Problem 1. From the pair count to the estimator

A cubic periodic box of edge L and volume V = L³ holds N ≥ 4 identical atoms in equilibrium. The probability density of their positions is bounded, and it is unchanged by a common shift or a permutation of the atoms. The separation s of two atoms is the minimum-image vector, whose Cartesian components lie between −L/2 and L/2. Let f(s) be its probability density. For r ≤ L/2 the radial distribution function g(r) is defined as V times the average of f over the sphere |s| = r.

Bin k covers a_k ≤ |s| < a_k + Δ, with a_k + Δ ≤ L/2, and its midpoint is r_k = a_k + Δ/2. In one stored configuration, called a frame, n_k is the number of unordered pairs in this bin. Angle brackets denote the ensemble mean, and n̄_k is the arithmetic mean over M frames.

(a) Find the volume V_k of the shell.
(b) Find ⟨n_k⟩ and construct an estimator of g.
(c) Check the normalisation on the ideal gas.

Solution

(a) The shell is the difference of two balls. Inserting a_k = r_k − Δ/2 gives

V_k = (4π/3)[(a_k + Δ)³ − a_k³] = 4πΔ(r_k² + Δ²/12).   (1)

(b) The shell lies inside the cube on which f is defined. A chosen pair therefore falls into it with probability

p = (1/V) ∫ 4πr² g(r) dr = V_k ḡ_k/V,

where the integral runs over the bin and

ḡ_k = (1/V_k) ∫ 4πr² g(r) dr   (2)

is the volume average of g over the shell. Give each pair ij an indicator χ_ij, equal to 1 if the pair is in the bin and 0 otherwise. Then n_k is the sum of P = N(N − 1)/2 indicators, each of mean p. Means add whether or not the terms are correlated, so

⟨n_k⟩ = Pp = [N(N − 1)/2] ḡ_k V_k/V.   (3)

Solving for ḡ_k and replacing the ensemble mean by the mean over frames gives the histogram estimator

ĝ_k = 2(V/V_k) n̄_k/[N(N − 1)].   (4)

By (3), ⟨ĝ_k⟩ = ḡ_k: the estimator is unbiased for the shell average.

(c) In the ideal gas the positions are independent and uniform. Hence f = 1/V, g = 1 and ⟨ĝ_k⟩ = 1 for every N.

Problem 2. The limit L/2

Apply (4) to the ideal gas with a thin shell of radius r, where L/2 < r ≤ L/√2, keeping the full shell volume (1). What mean value results?

Solution

The minimum-image vector is uniform in the cube, so the mean count is proportional to the area of the sphere that lies inside the cube. Each of the six faces cuts off a cap of height r − L/2 and area 2πr(r − L/2). A point in two caps would have two components larger than L/2 in magnitude, and hence a radius above L/√2. In the stated range the caps are therefore disjoint, and for Δ → 0

⟨ĝ⟩ = [4πr² − 12πr(r − L/2)]/(4πr²) = 3L/(2r) − 2.   (5)

This equals 1 at r = L/2 and has fallen to 1/2 at r = 3L/5, although the atoms are uncorrelated. Using (4) with the volume (1) thus requires that the outer edge of the bin satisfy a_k + Δ ≤ L/2.

Problem 3. The binning bias

Let g be four times continuously differentiable around a fixed r_k > 0. Find the leading difference between ⟨ĝ_k⟩ and g for small Δ when the estimate is assigned to

(a) the midpoint of the bin,
(b) the volume-weighted mean radius of the shell,
(c) the inner edge of the bin.

Solution

(a) Write r = r_k + u with −Δ/2 ≤ u ≤ Δ/2. The average (2) weights u by (r_k + u)², with the normalising integral Δ(r_k² + Δ²/12). Odd powers of u integrate to zero over the symmetric interval, so the first two moments of u are

m₁ = (r_k Δ²/6)/(r_k² + Δ²/12) = Δ²/(6r_k) + O(Δ⁴),

m₂ = (r_k² Δ²/12 + Δ⁴/80)/(r_k² + Δ²/12) = Δ²/12 + O(Δ⁴).

The third and fourth moments are both O(Δ⁴). Averaging the Taylor expansion of g about r_k gives

ḡ_k = g + m₁g′ + m₂g″/2 + O(Δ⁴),

with g and its derivatives taken at r_k. The bias is therefore

⟨ĝ_k⟩ − g(r_k) = BΔ² + O(Δ⁴),   B = (g″ + 4g′/r_k)/24.   (6)

The slope term arises because the outer half of the shell has more volume than the inner half. At a maximum or minimum of g it vanishes, and the leading bias is Δ²g″/24.

(b) The mean radius is r_k + m₁, and g(r_k + m₁) = g + m₁g′ + O(Δ⁴). The slope term cancels in the difference:

⟨ĝ_k⟩ − g(r_k + m₁) = Δ²g″/24 + O(Δ⁴).   (7)

(c) At the inner edge g(a_k) = g − Δg′/2 + O(Δ²), so

⟨ĝ_k⟩ − g(a_k) = Δg′/2 + O(Δ²).   (8)

Wherever g′ ≠ 0, this assignment makes the bias first order in Δ. None of (6), (7) and (8) contains M, so adding frames leaves the bias unchanged. From here on the estimate is assigned to the midpoint.

Problem 4. The statistical noise

(a) Express the variance of n_k in one frame through probabilities for two, three and four atoms.
(b) Evaluate F = Var(n_k)/⟨n_k⟩ for the ideal gas, and find its limit for Δ → 0 in an interacting fluid with g(r_k) > 0.
(c) Find the noise of ĝ_k for M independent frames.

Solution

(a) The variance of a sum of indicators is the sum of the covariances of all ordered couples of them. A given pair can be coupled with itself, with one of the 2(N − 2) pairs that share one atom with it, or with one of the (N − 2)(N − 3)/2 pairs that share none. These three counts add up to P.

Define p₃ = ⟨χ₁₂χ₁₃⟩ and p₄ = ⟨χ₁₂χ₃₄⟩. Since χ² = χ, the three kinds of covariance are p(1 − p), p₃ − p² and p₄ − p². Thus

Var(n_k) = P[p(1 − p) + 2(N − 2)(p₃ − p²) + (N − 2)(N − 3)(p₄ − p²)/2].

Division by ⟨n_k⟩ = Pp gives

F = 1 − p + 2(N − 2)(p₃ − p²)/p + (N − 2)(N − 3)(p₄ − p²)/(2p).   (9)

(b) In the ideal gas, pairs without a common atom are independent, so p₄ = p². For pairs with a common atom, fix the position of that atom. The two separation vectors are then independent and uniform in the cube, whatever that position is, so p₃ = p² as well. Hence F = 1 − V_k/V.

In the interacting fluid the probability density of the positions is bounded by C/V^N for some constant C. Any event then has at most C times its ideal-gas probability, and p₃ and p₄ are at most C(V_k/V)², which is O(Δ²). Because g(r_k) > 0, p is proportional to Δ at leading order. Every term of (9) after the first is therefore O(Δ), and

F = 1 + O(Δ)

at fixed N, V and r_k. In a narrow bin the variance of the count approaches its mean.

(c) For independent frames Var(n̄_k) = F⟨n_k⟩/M. The estimator (4) is a constant times n̄_k, so both have the same relative standard deviation:

√Var(ĝ_k)/ḡ_k = √[F/(M⟨n_k⟩)].   (10)

For F = 1 this is (M⟨n_k⟩)^(−1/2). Inserting (3) gives

Var(ĝ_k) = 2(V/V_k) Fḡ_k/[M N(N − 1)].

For Δ → 0 we have F → 1, ḡ_k → g(r_k) and V_k/Δ → 4πr_k². To leading order, then,

Var(ĝ_k) = A/Δ,   A = V g(r_k)/[2πM N(N − 1)r_k²].   (11)

The variance grows as 1/Δ when the bin is narrowed.

Problem 5. The best bin width

Using the leading terms (6) and (11), with B ≠ 0, find the width that minimises the mean square error of ĝ_k as an estimate of g(r_k). How do this width and the error depend on M?

Solution

Split ĝ_k − g(r_k) into the fluctuation ĝ_k − ḡ_k and the bias ḡ_k − g(r_k). The fluctuation has zero mean, so the cross term drops out of the mean square, leaving

E(Δ) = B²Δ⁴ + A/Δ.

The derivative 4B²Δ³ − A/Δ² vanishes at

Δ* = [A/(4B²)]^(1/5).   (12)

The second derivative 12B²Δ² + 2(A/Δ³) is positive, so this is the minimum. There A/Δ* = 4B²Δ*⁴: the standard deviation is twice the magnitude of the bias. The root mean square error is

√E(Δ*) = √5 |B| Δ*².   (13)

Since A is proportional to 1/M, the best width scales as M^(−1/5) and the least error as M^(−2/5).

Problem 6. A model of liquid sodium

A simulation of liquid sodium has N = 1000 atoms at T = 400 K and supplies M = 1000 independent frames. Describe the liquid by a model with an assumed number density ρ = 24 nm⁻³. Its first peak has an assumed position r₀ = 0.37 nm and an assumed height g₀ = 2.5.

The potential of mean force, −k_B T ln g with k_B the Boltzmann constant, is taken to be harmonic around the peak, with an assumed stiffness κ = 3 N/m. Thus, for |r − r₀| ≤ 2σ,

g(r) = g₀ exp[−(r − r₀)²/(2σ²)],   σ = √(k_B T/κ).

Assume also F = 1 for all bins considered. The results below are those of this model.

(a) Find the range of the histogram and the width σ.
(b) For a bin centred on r₀, tabulate the count, bias and noise at the widths 0.002, 0.005, 0.01 and 0.02 nm.
(c) Find the best width at the peak and its error.
(d) With that width, find the bias for a bin centred on r₀ − σ.
(e) How many frames give a relative root mean square error of 0.1 % at the peak?

Solution

(a) The volume is V = N/ρ = 41.7 nm³, so L = 3.47 nm. By Problem 2 the bins must end at or below L/2 = 1.73 nm. The peak width is σ = 0.0429 nm, and the interval |r − r₀| ≤ 2σ lies inside the allowed range.

(b) At the peak g′ = 0 and g″ = −g₀/σ². Equation (6) gives the leading relative bias

b = −Δ²/(24σ²).

The shell average can also be found in closed form. Put x = Δ/σ, q = r₀/σ and y = (r − r₀)/σ. Equation (2) then requires the integral of (q + y)² exp(−y²/2) from −x/2 to x/2. The term linear in y drops out, and integrating the y² term by parts gives

S = ḡ_k/g₀ = [(q² + 1)√(2π) erf(x/√8) − x exp(−x²/8)]/[x(q² + x²/12)].

The full relative bias is S − 1. The count follows from (3) with ḡ_k = g₀S, and the relative noise is η = (M⟨n_k⟩)^(−1/2). The root mean square error divided by g₀ is

ε = √[(S − 1)² + S²η²].   (14)

Δ (nm) | ⟨n_k⟩ | b (%) | S − 1 (%) | η (%) | ε (%)
0.002 | 103 | −0.00905 | −0.00905 | 0.311 | 0.312
0.005 | 258 | −0.0566 | −0.0566 | 0.197 | 0.205
0.01 | 514 | −0.226 | −0.226 | 0.139 | 0.265
0.02 | 1022 | −0.905 | −0.898 | 0.0989 | 0.904

The noise exceeds the magnitude of the bias in the first two rows, and the magnitude of the bias exceeds the noise in the last two.

(c) With B = −g₀/(24σ²) and A from (11), equation (12) becomes

Δ* = {72Vσ⁴/[πg₀M N(N − 1)r₀²]}^(1/5) = 0.00624 nm.

This bin holds on average 321 pairs per frame. Its relative bias is −0.0881 % and its relative noise is 0.176 %. By (13) the relative error is

ε* = √5 Δ*²/(24σ²) = 0.197 %.

Minimising the full expression (14) numerically gives a width of 0.00624 nm, which agrees with Δ* to within 1 %.

The error follows the noise in narrow bins, falling as Δ^(−1/2), and the bias in wide bins, rising as Δ². The figure shows ε from (14), the noise η and the magnitude of the bias S − 1 against the width of a bin centred on r₀, for N = 1000 atoms, M = 1000 frames and F = 1. The minimum at Δ* = 0.00624 nm lies to the left of the crossing of noise and bias, at the width where the noise is still twice the magnitude of the bias.

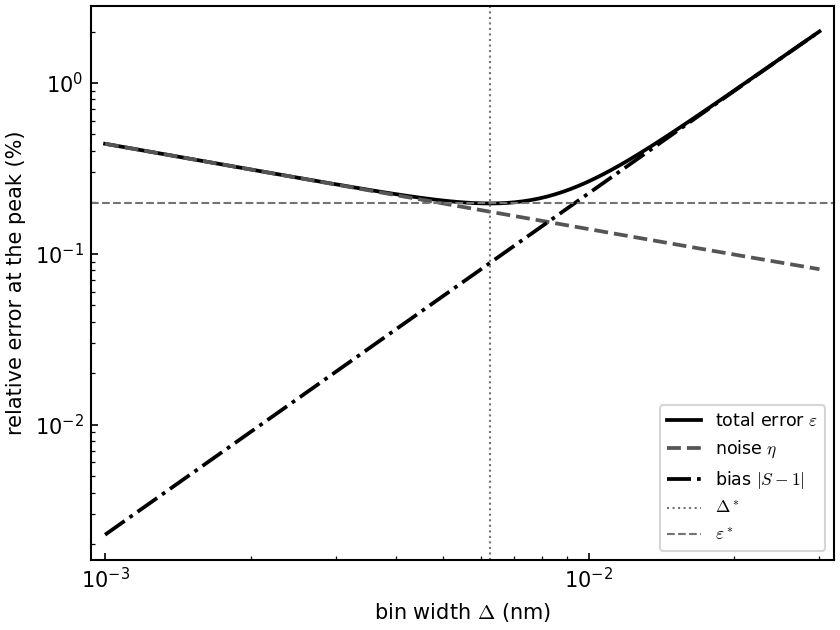

(d) At r_k = r₀ − σ = 0.327 nm the curvature g″ vanishes and g′ = g/σ. The leading bias (6) comes from the slope term, and relative to g(r_k) it is

Δ*²/(6σr_k) = 0.0462 %.

If the same count were assigned to the inner edge, (8) would give a leading bias, again relative to g(r_k), of

Δ*/(2σ) = 7.27 %,

which is about 160 times as large.

(e) With the width readjusted to its best value, the error scales as M^(−2/5). Reaching ε′ = 0.1 % therefore takes

M′ = M(ε*/ε′)^(5/2) ≈ 5500

independent frames, with a bin width Δ*(M/M′)^(1/5) = 0.00445 nm.